# Voltage limit for self-heating of a particle contact

Two metal particles touch over a small area. Their remote ends are held at temperature $T_0$, and a voltage $V$ between these ends drives a current through the contact. If the sides are insulated and the metal obeys the Wiedemann-Franz law with Lorenz number $L$, the hottest temperature in the metal satisfies

$$T_{\max}^2=T_0^2+\frac{V^2}{4L}.$$

The size and shape of the contact do not appear. The derivation shows why they drop out, and where the hottest point lies.

## 1. Premises and conventions

The metal fills a connected body $\Omega$ with rounded edges, so that the divergence theorem applies. Its surface has three parts: the remote ends $A$ and $B$, and the sides.

1. **Steady state.** Temperature $T>0$ and potential $\varphi$ are smooth and do not change with time.
2. **Local transport.** Ohm's and Fourier's laws hold at each point, with scalar conductivities $\sigma(T)>0$ and $\kappa(T)>0$.
3. **Electrons carry the heat.** They are degenerate and scatter elastically. Their energy-resolved conductivity $\Sigma(E)$ is constant over the thermal window around the chemical potential $\mu$, though it may change with temperature.
4. **Ends.** $T=T_0$ on both ends, $\varphi=0$ on $A$ and $\varphi=V>0$ on $B$.
5. **Sides.** Neither charge nor heat crosses them.
6. **Clean contact.** The metal continues through the contact area without a film, so $T$ and $\varphi$ have no jump there.

Here $\varphi$ is the electrochemical potential of the electrons divided by their charge $-e$. The vector $\mathbf J$ is the electric current density, $\mathbf q$ the heat flux density and $\mathbf n$ the outward unit normal.

## 2. The Lorenz number

For elastic scattering, the linearised Boltzmann equation expresses the transport coefficients through the integrals

$$K_m=\int \Sigma(E)\,(E-\mu)^m\left(-\frac{\partial f}{\partial E}\right)dE,$$

where $f$ is the Fermi function. The conductivity, Seebeck coefficient and thermal conductivity are

$$\sigma=K_0,\qquad S=-\frac{K_1}{eTK_0},\qquad \kappa=\frac{1}{e^2T}\left(K_2-\frac{K_1^2}{K_0}\right).$$

By premise 3, $\Sigma$ comes out of the integrals. Degeneracy lets the integration run over the whole real axis of $x=(E-\mu)/(k_BT)$. With $f=1/(e^x+1)$, the weight $-df/dx$ is even in $x$ and integrates to 1. Three results follow.

- $K_0=\Sigma$, so $\sigma=\Sigma$.
- $K_1=0$, because its integrand is odd. Hence $S=0$, and the thermoelectric terms vanish from both transport laws.
- $K_2=\sigma (k_BT)^2\int_{-\infty}^{\infty}x^2(-df/dx)\,dx$.

The last integral is twice its half over positive $x$. Integration by parts gives

$$\int_{-\infty}^{\infty}x^2\left(-\frac{df}{dx}\right)dx=4\int_0^\infty\frac{x\,dx}{e^x+1}.$$

Expanding $1/(e^x+1)=\sum_{n\ge1}(-1)^{n+1}e^{-nx}$ and using $\int_0^\infty xe^{-nx}dx=1/n^2$ turns the right side into

$$4\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}=4\cdot\frac{\pi^2}{12}=\frac{\pi^2}{3}.$$

The thermal conductivity is therefore

$$\kappa=L\sigma T,\qquad L=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2. \tag{1}$$

This is the Wiedemann-Franz law. $L$ is a constant, even though $\sigma$ and $\kappa$ may each depend on temperature.

## 3. Two conservation laws

Since $S=0$, the transport laws are

$$\mathbf J=-\sigma\nabla\varphi,\qquad \mathbf q=-\kappa\nabla T. \tag{2}$$

Charge conservation in the steady state gives

$$\nabla\cdot(\sigma\nabla\varphi)=0. \tag{3}$$

The energy flux is the heat flux plus the electrochemical energy carried by the current, $\mathbf q+\varphi\mathbf J$. Energy conservation gives

$$\nabla\cdot(\mathbf q+\varphi\mathbf J)=0. \tag{4}$$

Because $\nabla\cdot\mathbf J=0$, equation (4) is the same as $\nabla\cdot\mathbf q=-\mathbf J\cdot\nabla\varphi=\sigma|\nabla\varphi|^2$. The right side is the Joule heat per volume and time.

Now insert (1) and (2) into the energy flux:

$$\mathbf q+\varphi\mathbf J=-\sigma\left(LT\nabla T+\varphi\nabla\varphi\right)=-\frac{\sigma}{2}\nabla\left(LT^2+\varphi^2\right).$$

The second equality uses the constancy of $L$. With the abbreviation $u=LT^2+\varphi^2$, equation (4) becomes

$$\nabla\cdot(\sigma\nabla u)=0. \tag{5}$$

So $u$ and $\varphi$ obey the same differential equation, with the same $\sigma$ at each point.

## 4. Temperature as a function of potential

The boundary values of $u$ follow from premises 4 and 5:

- on $A$, $u=LT_0^2$;
- on $B$, $u=LT_0^2+V^2$;
- on the sides, $\mathbf n\cdot\nabla u=2LT\,\mathbf n\cdot\nabla T+2\varphi\,\mathbf n\cdot\nabla\varphi=0$.

The combination $LT_0^2+V\varphi$ has these same boundary values, and by (3) it satisfies the same equation. It remains to show that the two functions agree inside the body. Their difference

$$w=u-LT_0^2-V\varphi$$

satisfies $\nabla\cdot(\sigma\nabla w)=0$, vanishes on both ends and has $\mathbf n\cdot\nabla w=0$ on the sides. The divergence theorem applied to $w\sigma\nabla w$ gives

$$\int_\Omega\sigma|\nabla w|^2\,dV_\Omega=\oint w\,\sigma\,\mathbf n\cdot\nabla w\,dS=0.$$

Since $\sigma>0$, the gradient of $w$ vanishes throughout the body. The body is connected and $w=0$ on the ends, so $w=0$ everywhere. Writing out $u$ gives

$$T^2=T_0^2+\frac{\varphi\,(V-\varphi)}{L}. \tag{6}$$

The temperature at a point is fixed by the potential at that point. The size and shape of the body do not appear in this relation.

## 5. The maximum

Completing the square,

$$\varphi(V-\varphi)=\frac{V^2}{4}-\left(\varphi-\frac V2\right)^2\le\frac{V^2}{4}.$$

Equality holds at $\varphi=V/2$. This value is reached, because $\varphi$ is continuous on a connected body and runs from 0 on $A$ to $V$ on $B$. Therefore

$$\boxed{T_{\max}^2=T_0^2+\frac{V^2}{4L}} \tag{7}$$

No symmetry of the body was used. Solving for the voltage gives the limit that belongs to a permitted temperature $T_{\lim}>T_0$:

$$V_{\lim}=2\sqrt{L\left(T_{\lim}^2-T_0^2\right)}. \tag{8}$$

Factoring the difference of squares in (7) gives the temperature rise,

$$T_{\max}-T_0=\frac{V^2}{4L\,(T_{\max}+T_0)}<\frac{V^2}{8LT_0}. \tag{9}$$

The right side is the leading term for small voltage. It overestimates the rise at each nonzero voltage, since $T_{\max}>T_0$.

## 6. Symmetry puts the hottest point at the contact

Suppose a mirror reflection maps the body onto itself and exchanges $A$ and $B$, with the contact area in the mirror plane. By (6), $\sigma(T)$ can be written as a function of $\varphi$. Define

$$F(\varphi)=\int_0^{\varphi}\sigma\big(T(\varphi')\big)\,d\varphi',\qquad \psi=F(\varphi).$$

Then $\nabla\psi=\sigma\nabla\varphi$, and (3) becomes Laplace's equation $\nabla^2\psi=0$. The function $\psi$ is 0 on $A$ and $F(V)$ on $B$, and has zero normal derivative on the sides.

Reflect $\psi$ in the mirror plane and subtract the result from $F(V)$. The new function solves the same boundary problem. By the uniqueness argument of section 4, now with constant coefficient, it equals $\psi$. On the mirror plane this means $\psi=F(V)/2$.

Equation (6) is unchanged when $\varphi$ is replaced by $V-\varphi$, so the integrand of $F$ is symmetric about $V/2$ and $F(V/2)=F(V)/2$. Since $F$ increases strictly, $\varphi=V/2$ on the mirror plane. The whole contact area is therefore at $T_{\max}$.

The same construction shows where geometry does enter. The magnitude of the total current is

$$I=\Lambda\int_0^V\sigma\big(T(\varphi)\big)\,d\varphi, \tag{10}$$

where the length $\Lambda$ is the flux of the harmonic function that is 0 on $A$ and 1 on $B$. It depends on the size and shape of the body, not on the material. A wider contact with larger $\Lambda$ carries more current at the same voltage, yet reaches the same maximum temperature.

## 7. Check on an asymmetric body

A direct solution of the heat equation tests the result without using (6). Take a cone of solid angle $\omega$, cut off by spherical surfaces at radii $a<b$ from its apex. Let $\kappa$ be constant, so that (1) gives $1/\sigma=LT/\kappa$. The current $I$ flows radially inward with density $I/(\omega r^2)$. The heat balance is

$$\frac{\kappa}{r^2}\frac{d}{dr}\left(r^2\frac{dT}{dr}\right)+\frac{I^2}{\omega^2r^4}\,\frac{LT}{\kappa}=0.$$

Introduce $s=1/a-1/r$, which runs from 0 to $s_b=1/a-1/b$. Then $r^2\,d/dr=d/ds$, and the balance reduces to

$$\frac{d^2T}{ds^2}+\beta^2T=0,\qquad \beta=\frac{I\sqrt L}{\omega\kappa}.$$

With $T=T_0$ at both ends and $0<\beta s_b<\pi$, the solution is

$$T=T_0\,\frac{\cos\left[\beta(s-s_b/2)\right]}{\cos(\beta s_b/2)},$$

which is positive throughout. The voltage is the integral of the field $I/(\omega r^2\sigma)$ over $r$:

$$V=\sqrt L\,\beta\int_0^{s_b}T\,ds=2\sqrt L\,T_0\tan\frac{\beta s_b}{2}.$$

The maximum lies at $s=s_b/2$ and equals $T_0/\cos(\beta s_b/2)$. Its square is

$$T_{\max}^2=T_0^2\left(1+\tan^2\frac{\beta s_b}{2}\right)=T_0^2+\frac{V^2}{4L},$$

in agreement with (7). The hottest surface has radius $r=2ab/(a+b)$, which is nearer to the narrow end than to the wide one. The lack of symmetry moves the hottest surface but leaves its temperature unchanged.

Solving the voltage formula for $\beta$ gives the current

$$I=\frac{2\Lambda\kappa}{\sqrt L}\arctan\frac{V}{2\sqrt L\,T_0},\qquad \Lambda=\frac{\omega}{s_b}.$$

Equation (10) gives the same expression when $\sigma=\kappa/(LT)$ and (6) are inserted.

## 8. Heat loss through the sides

In an adhesive joint the particles are surrounded by polymer. Replace the thermal part of premise 5 by a weaker one: heat may leave through the sides, but none enters. The sides remain electrically insulated.

Equations (3) and (5) still hold inside the metal, and $w$ still vanishes on the ends. On the sides,

$$\sigma\,\mathbf n\cdot\nabla w=2L\sigma T\,\mathbf n\cdot\nabla T=2\kappa\,\mathbf n\cdot\nabla T\le0.$$

Let $w_+$ be the larger of $w$ and 0. Applying the divergence theorem to $w_+\sigma\nabla w$ gives

$$\int_\Omega\sigma|\nabla w_+|^2\,dV_\Omega=\oint w_+\,\sigma\,\mathbf n\cdot\nabla w\,dS\le0.$$

The left side cannot be negative, so $w_+$ is constant. It vanishes on the ends, hence everywhere, and $w\le0$. Therefore

$$T^2\le T_0^2+\frac{\varphi(V-\varphi)}{L}\le T_0^2+\frac{V^2}{4L}.$$

Under this premise the voltage in (8) is a safe limit: at $V_{\lim}$ no point of the metal exceeds $T_{\lim}$.

## 9. Which voltage to insert

The voltage in (7) is the one between the two surfaces held at $T_0$. For a chain of $N$ contacts with total voltage $U$, this distinction matters.

- If the outer ends of the chain are held at $T_0$ and all sides are insulated, the whole chain is one body $\Omega$. Then $V=U$.
- If an equipotential section inside each particle is also held at $T_0$, each contact is a separate body. When the voltage divides equally, $V=U/N$, and the second term of (7) is smaller by a factor $N^2$.

## 10. Illustration: a gold-to-gold particle contact

Consider two gold particles in a mirror-symmetric contact. The gold is represented by the model metal of section 1, so the numbers below are results of that model. The contact starts at 300 K, and the remote ends stay at this temperature. The permitted maximum is set to 450 K.

Equation (1) gives the Lorenz number

$L=$ 2.443 × 10⁻⁸ V²/K².

Equation (8) then gives the voltage limit

$V_{\lim}=$ 105 mV.

At this voltage the contact plane is at a potential of 52.4 mV and at the permitted 450 K. Where the potential is one quarter of the applied voltage, (6) gives 418 K.

The temperature rise at the contact is 150 K. The small-voltage term in (9) would give 188 K, an overestimate by the factor $(T_{\max}+T_0)/(2T_0)=$ 1.25. The contact radius was not needed for any of these values.

The plot below shows the maximum temperature against the applied voltage for ends held at 300 K, once from (7) and once with the small-voltage term in (9). The two curves run together at low voltage and separate as the voltage rises. At $V_{\lim}$ the full result reaches the permitted 450 K, while the approximation is already at 488 K.

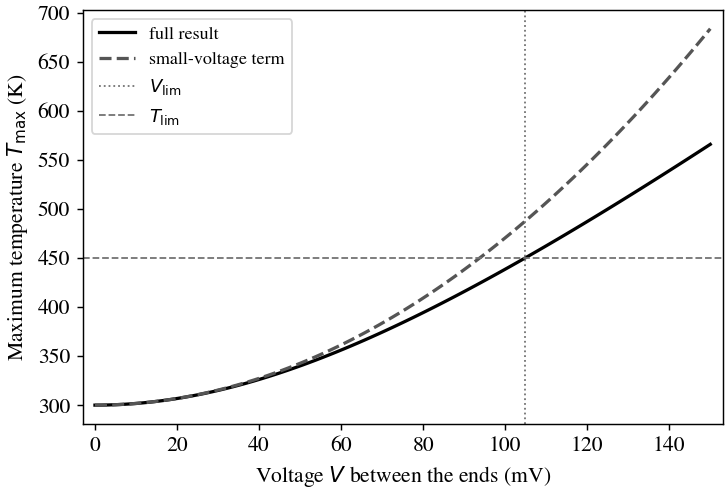

